Silicon and silicon nitride, held in O₂ at the same temperature and the same pressure p₀, each grow a layer of SiO₂. Both need one O₂ per SiO₂ formed. Let the two layers have the same permeability, carry a quasi-steady flux and thicken by a parabolic law, and let the O₂ pressure vanish at the silicon interface. The ratio of the parabolic constants is then

B_nit/B_Si = 1 − p_i/p₀,  (1)

where p_i is the constant O₂ pressure at the oxide–nitride interface and the subscripts nit and Si name the substrate.

Note 1. Beside "each grow a layer": the premises in full

(a) Each sample is planar and has the uniform temperature T. Its oxide is a single pore-free layer of SiO₂ with sharp boundaries and thickness x. The number n of SiO₂ formula units per unit volume is the same on both substrates.

(b) All new oxide forms at the interface with the substrate. No O₂ is consumed inside the layer, no silicon leaves the sample, and the nitrogen set free from the nitride escapes through the layer as N₂.

(c) Oxygen crosses the layer as dissolved O₂ molecules of number density c. The solution obeys Henry's law with solubility H and Fick's law with diffusivity D. Both coefficients are independent of position, time, c and any dissolved nitrogen.

(d) The gas is ideal, and the outer surface of the oxide is in equilibrium with it.

(e) The flux is quasi-steady: the O₂ stored in solution is left out of the oxygen balance.

(f) The permeability Π = DH is the same in both oxides.

(g) The O₂ pressure is zero at the silicon interface and has a time-independent value p_i at the nitride interface.

The depth z runs from the outer surface, z = 0, to the interface, z = x. By (b), new material is added at the bottom of the layer, so the oxide already formed is at rest in this coordinate and the flux has no convective term. The flux j counts O₂ molecules per unit area and time and is positive inward.

Note 2. Beside "one O₂ per SiO₂": the atom balance

Write the oxidation of the nitride as Si₃N₄ + a O₂ → b SiO₂ + d N₂. The silicon balance gives b = 3, the oxygen balance 2a = 2b, and the nitrogen balance 2d = 4. The two reactions are therefore

Si + O₂ → SiO₂,
Si₃N₄ + 3 O₂ → 3 SiO₂ + 2 N₂.  (2)

Let ν be the number of O₂ molecules consumed per SiO₂ unit formed. It is 1 for silicon and 3/3 = 1 for the nitride. The two values agree because in both reactions every oxygen atom ends up in SiO₂. The nitride also releases 2/3 of an N₂ molecule per SiO₂ unit. The densities of the substrates do not enter this count, since x measures the oxide formed and not the depth of substrate consumed.

Note 3. Beside "pressure at the interface": a pressure without a gas

By (a) there is no gas space at the interface, so the pressure there needs a definition. Henry's law says that oxide in equilibrium with O₂ gas at pressure p contains c = Hp. Define the local pressure by p(z) = c(z)/H. It is the pressure of a gas that would be in equilibrium with the solution at depth z. Phases in equilibrium have equal chemical potentials, so the dissolved O₂ has the chemical potential of that ideal gas,

μ(z) = μ°(T) + k_B T ln[p(z)/p°],  (3)

where k_B is Boltzmann's constant and μ° is the value per molecule at the standard pressure p°. The pressure p_i is thus a measure of the concentration and chemical potential of O₂ on the oxide side of the interface. This definition does not require the reactions (2) to be at equilibrium.

Note 4. Beside "flux": the profile across the layer

Let p_b denote the O₂ pressure at the bottom of the layer on either substrate. With no consumption inside the layer, conservation of molecules reads ∂c/∂t = −∂j/∂z, and Fick's law reads j = −D ∂c/∂z. Premise (e) drops the storage term ∂c/∂t. The flux is then independent of z and, with D constant, c is linear in z. The boundary values are c(0) = Hp₀ by (d) and c(x) = Hp_b by Note 3. Hence

c(z) = H[p₀ − (p₀ − p_b) z/x],

j = Π (p₀ − p_b)/x.  (4)

Diffusivity and solubility appear in (4) through their product. This is why premise (f) is stated for Π and need not be stated for D and H separately.

Note 5. Beside "parabolic law": the integration

In a time dt a unit area of the layer gains n dx formula units, which consume νn dx molecules of O₂. The flux supplies j dt molecules. Equating the two and inserting (4) gives

νn dx/dt = Π (p₀ − p_b)/x.  (5)

Multiply by 2x/(νn). The left side becomes d(x²)/dt, and the right side is constant in time by (g). Integration from the thickness x₀ at t = 0 yields

x² − x₀² = Bt,  with  B = 2Π (p₀ − p_b)/(νn).  (6)

Equation (6) fixes the convention: B is the slope of x² against t and has the dimension of area per time. The initial thickness shifts this line without changing its slope, so the two samples need not start with equal oxide layers.

Note 6. Beside "the ratio": what cancels

Write (6) once for each substrate, keeping every factor for the moment. Let p_s be the O₂ pressure at the silicon interface, g = Π_nit/Π_Si the ratio of the permeabilities, and ν from here on the oxygen demand of the nitride, that of silicon being 1. The factor 2 and the density n cancel in the quotient r = B_nit/B_Si:

r = (g/ν) (p₀ − p_i)/(p₀ − p_s).  (7)

Note 2 gives ν = 1, premise (f) gives g = 1, and premise (g) gives p_s = 0. What remains is r = (p₀ − p_i)/p₀, which is (1). Solved for the interface pressure, it reads

p_i = p₀ (1 − B_nit/B_Si).  (8)

The silicon sample thus serves to calibrate the layer: its constant B_Si = 2Πp₀/n supplies the combination Π/n, which would otherwise have to be known separately.

A concentration cannot be negative, so p_i ≥ 0, and growth requires p_i < p₀. The premises therefore confine the ratio to 0 < r ≤ 1, and a ratio above 1 contradicts at least one of them. For r < 1, equations (3) and (8) give the fall of the chemical potential of O₂ across the oxide on the nitride:

Δμ = k_B T ln(p₀/p_i) = −k_B T ln(1 − r).  (9)

At equal thickness, (4) shows that the two fluxes stand in the ratio r. At equal time, starting from bare surfaces, the thicknesses stand in the ratio √r, and the fluxes in the ratio r/√r = √r.

Note 7. Beside "vanish at the silicon interface": the cost of this premise

Keep g = ν = 1 but allow 0 < p_s < p₀. Equation (7) becomes p₀ − p_i = r(p₀ − p_s), or

p_i = p₀ (1 − r) + r p_s.  (10)

Setting p_s to zero therefore underestimates p_i by r p_s. The pressure drop p₀ − p_i is overestimated by the same amount, which is the fraction p_s/p₀ of the drop rp₀ given by (8).

Note 8. Beside "the same permeability": what the ratio cannot decide

With p_s = 0 but g and ν left free, (7) gives

p_i = p₀ (1 − νr/g).  (11)

The growth data fix the product (g/ν)(1 − p_i/p₀) and not its separate factors. For ν = 1, a given r < 1 is reproduced by g = 1 with p_i = p₀(1 − r), by g = r with p_i = 0, and by every g in between with the pressure that (11) assigns to it. All these cases have the same curve x(t). Equal permeability is therefore an input to (8), and the two parabolic constants cannot confirm it.

Note 9. Beside "both need": other products change ν

Two changes to the premises show how the products enter (11). First, let a fixed fraction f of the nitrogen atoms leave as NO, formed at the interface and escaping without further reaction. Each SiO₂ unit releases 4/3 nitrogen atoms, and each NO molecule takes half an O₂. Then

ν = 1 + (4/3)(1/2) f = 1 + 2f/3,

which reaches 5/3 when all the nitrogen leaves as NO.

Second, let the nitrogen leave as N₂, but let a layer of Si₂N₂O grow beneath the silica, gaining a fixed number m of formula units per SiO₂ unit. The balanced reaction is

[(1 + 2m)/3] Si₃N₄ + (1 + m/2) O₂ → SiO₂ + m Si₂N₂O + [(2 + m)/3] N₂.

All this oxygen crosses the silica, so ν = 1 + m/2. In this case x is the thickness of the silica alone, and the p_i of (11) is the pressure at its inner face. In both cases ν ≥ 1, so at given r and g the inferred pressure is no higher than it is for the reactions (2).

Note 10. Beside "parabolic constants": thickness and mass

The constants in (1) refer to thickness. A constant defined by mass gain has to be converted, because the nitride loses nitrogen while it gains oxygen. Let m_O and m_N be the atomic masses. By (2), the mass gained per SiO₂ unit is

w_Si = 2m_O,  w_nit = 2m_O − (4/3) m_N.

Starting from a bare surface, and leaving out the mass of dissolved gas, the gain per unit area is nwx. Its square is n²w²Bt, so the parabolic constant for mass is M = n²w²B. It follows that

r = (w_Si/w_nit)² M_nit/M_Si.  (12)

With m_O = 15.999 amu and m_N = 14.007 amu, the gains are w_Si = 32.00 amu and w_nit = 13.32 amu. The factor in front of the mass ratio is 5.77.

Note 11. Beside "quasi-steady": the size of the dropped term

The effect of premise (e) can be calculated by solving ∂c/∂t = D ∂²c/∂z² with the moving boundary. Take ν = 1 and x₀ = 0, write c₀ = Hp₀ and c_b = Hp_b, and for this note let D and H each be the same in both oxides. The function

c = c₀ − (c₀ − c_b) erf[z/(2√(Dt))]/erf λ

solves the diffusion equation and equals c₀ at z = 0. It equals c_b at x = 2λ√(Dt), where λ is a constant still to be found. Growth is again parabolic, with B = 4λ²D.

The arriving flux must now both form the new oxide and fill it with dissolved O₂ to the density c_b. The balance at the interface is (n + c_b) dx/dt = −D ∂c/∂z. Here dx/dt = λ√(D/t), and the right side equals (c₀ − c_b) √(D/(πt)) exp(−λ²)/erf λ. The time cancels and leaves

√π λ exp(λ²) erf λ = ε,  with  ε = (c₀ − c_b)/(n + c_b).  (13)

The left side has the expansion 2λ² + (4/3)λ⁴ + …, whose inversion is 2λ² = ε(1 − ε/3 + …). Introduce δ = Hp₀/n and u = p_b/p₀, so that ε = δ(1 − u)/(1 + δu). Expansion in δ gives

B = 2Dδ (1 − u) [1 − δ(1 + 2u)/3 + O(δ²)].

The factor in front of the square bracket is the constant of (6). Dividing the expression for the nitride, with u = p_i/p₀, by that for silicon, with u = 0, gives

r = (1 − u) [1 − 2δu/3 + O(δ²)].  (14)

To first order, storage changes the ratio (1) by the fraction 2δu/3. Premise (e) thus corresponds to the limit of small δ, the number of dissolved O₂ molecules per SiO₂ unit at the outer surface.

Note 12. Beside "constant": a pressure that changes with time

Return to the quasi-steady model. Equation (5) holds at each instant even if p_i varies, and it can be written d(x²)/dt = B_Si [1 − p_i(t)/p₀]. Integration over the run gives

(x² − x₀²)/t = B_Si (1 − ⟨p_i⟩/p₀),  (15)

where ⟨p_i⟩ is the time average. A constant formed from the initial and final thicknesses therefore yields the mean pressure, and the local slope of x² against t yields the instantaneous pressure.

As an example, let the interface consume oxygen by the first-order law j = κp_i with a constant coefficient κ. Equating this to (4) gives p_i = p₀Π/(Π + κx) = p₀A/(A + 2x), where A = 2Π/κ. Equation (5) becomes (2x + A) dx/dt = B_Si, with the integral

x² − x₀² + A(x − x₀) = B_Si t.  (16)

The coefficient of t in this linear-parabolic law is B_Si, whatever the value of κ. Inserted in (8) as B_nit, it would return p_i = 0, which is the limit for a thick layer and not the pressure at finite x. The quantity that belongs in (8) is the slope of x² against t, here 2xB_Si/(A + 2x).

More generally, no interface law that fixes the flux as a function of p_i alone can keep p_i constant during growth. A constant p_i would then mean a constant flux, whereas (4) makes the flux fall as 1/x.

Note 13. Beside "constant", again: a condition that meets premise (g)

Let dissolved N₂ obey the same transport laws as O₂, with permeability Π′, and let the gas contain no nitrogen. Its interface pressure q_i, defined as in Note 3, drives the outward flux Π′q_i/x. By (2) this flux equals 2j/3. The thickness cancels between the two fluxes, and with γ = Π/Π′,

q_i = (2/3) γ (p₀ − p_i).  (17)

Suppose in addition that the nitride reaction in (2) is at equilibrium at the interface, with both solids at unit activity. The law of mass action gives (q_i/p°)²/(p_i/p°)³ = K, where K is the equilibrium constant. Inserting (17) and u = p_i/p₀ gives

(1 − u)²/u³ = 9Kp₀/(4γ²p°).  (18)

The left side has the derivative −(1 − u)(3 − u)/u⁴, which is negative for 0 < u < 1, and it falls from infinity to zero on this interval. There is thus one root, and it does not depend on x. Interface equilibrium combined with outward diffusion of N₂ is therefore sufficient for a constant p_i. The derivation of (8) did not use this condition, so a pressure obtained from (8) does not by itself establish equilibrium at the interface.

Note 14. Beside the formula: how uncertainties propagate

Let B_nit and B_Si have independent relative standard uncertainties s_nit and s_Si, and treat p₀ as known. From (8), B_nit ∂p_i/∂B_nit = −p₀r and B_Si ∂p_i/∂B_Si = +p₀r. Adding the two contributions in quadrature gives, to first order,

σ(p_i) = p₀ r √(s_nit² + s_Si²).  (19)

The drop p₀ − p_i = p₀r has the same relative uncertainty as r. The relative uncertainty of p_i itself is that of r multiplied by r/(1 − r).

Note 15. Numerical illustration

Consider a model of a chemically vapour-deposited (CVD) nitride film and a silicon wafer, oxidised side by side in O₂ at p₀ = 0.1 atm and 1300 °C, that is, T = 1573 K. The film is taken as pure Si₃N₄, thick enough to outlast the run, and premises (a) to (g) are taken to hold. The assumed parabolic constants are B_Si = 3 nm²/s and B_nit = 0.15 nm²/s. The oxide has an assumed density n = 2.2 × 10²² cm⁻³ and an assumed solubility H = 5 × 10¹⁶ cm⁻³ atm⁻¹. All results below belong to this model and are not measured properties of the materials.

The silicon constant gives Π = nB_Si/(2p₀) = 3.30 × 10⁹ cm⁻¹ s⁻¹ atm⁻¹, and hence D = Π/H = 6.60 × 10⁻⁸ cm²/s. The ratio of the constants is r = 0.0500, and (8) gives

p_i = 0.0950 atm.

The pressure drop across the oxide on the nitride is 0.00500 atm, against the full 0.1 atm on silicon. By (9) it corresponds to Δμ = 6.95 meV per molecule.

After 40000 s, starting from bare surfaces, (6) gives thicknesses of 346 nm on silicon and 77.5 nm on the nitride. By (4) the O₂ fluxes at that moment are 9.53 × 10¹² cm⁻² s⁻¹ and 2.13 × 10¹² cm⁻² s⁻¹. Their ratio, nitride to silicon, is √r = 0.224.

The storage parameter is δ = 2.27 × 10⁻⁷, so by (14) premise (e) affects r by the fraction 1.4 × 10⁻⁷. An assumed uncertainty of 10 % in each constant gives, by (19), σ(p_i) = 7.1 × 10⁻⁴ atm, which is 0.74 % of p_i.

Equation (11) shows how the inferred pressure depends on the premises at this same r. If all the nitrogen left as NO, with g = 1, the result would be 0.0917 atm. With ν = 1 and an assumed permeability ratio g = 0.5 it would be 0.0900 atm, and it would fall to zero at g = 0.0500. With one O₂ per SiO₂ and equal permeabilities, the model nitride, whose parabolic constant is 5.0 % of that of silicon, has 95 % of the ambient O₂ pressure at its interface.

The plot below shows r against p_i/p₀ from (7) with p_s = 0 for three cases: the premises of (1), all the nitrogen leaving as NO (ν = 5/3, g = 1), and g = 0.5 with ν = 1. The horizontal line at the model value r = 0.0500 meets them at p_i/p₀ = 0.950, 0.917 and 0.900, respectively. The three lines converge at p_i = p₀, so a small ratio implies an interface pressure close to the ambient one in each case, whereas at a larger ratio the inferred pressure depends more strongly on the premises.

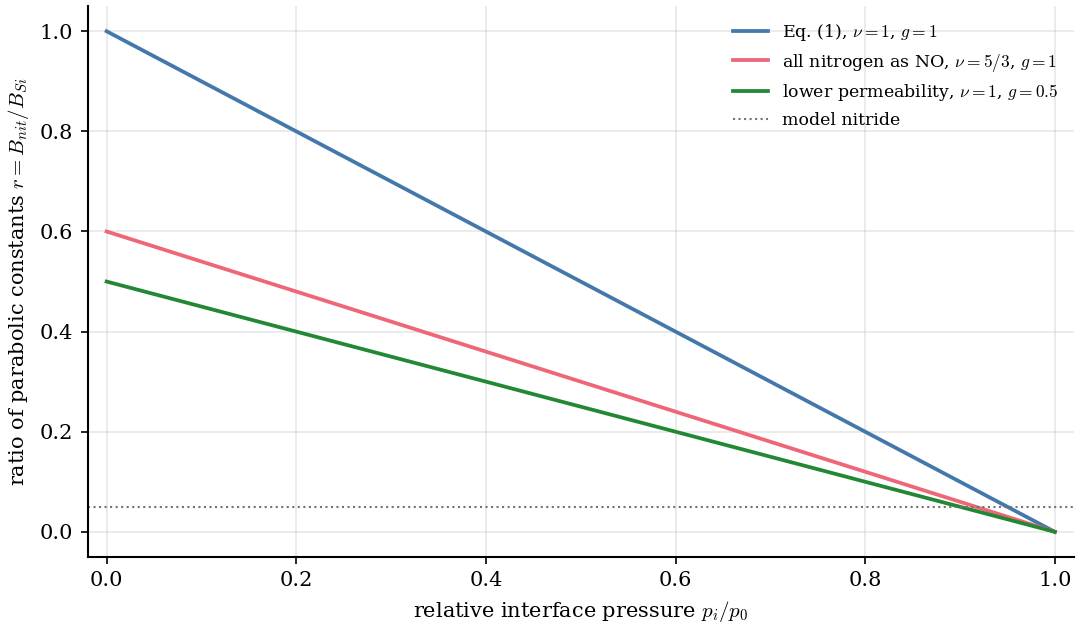

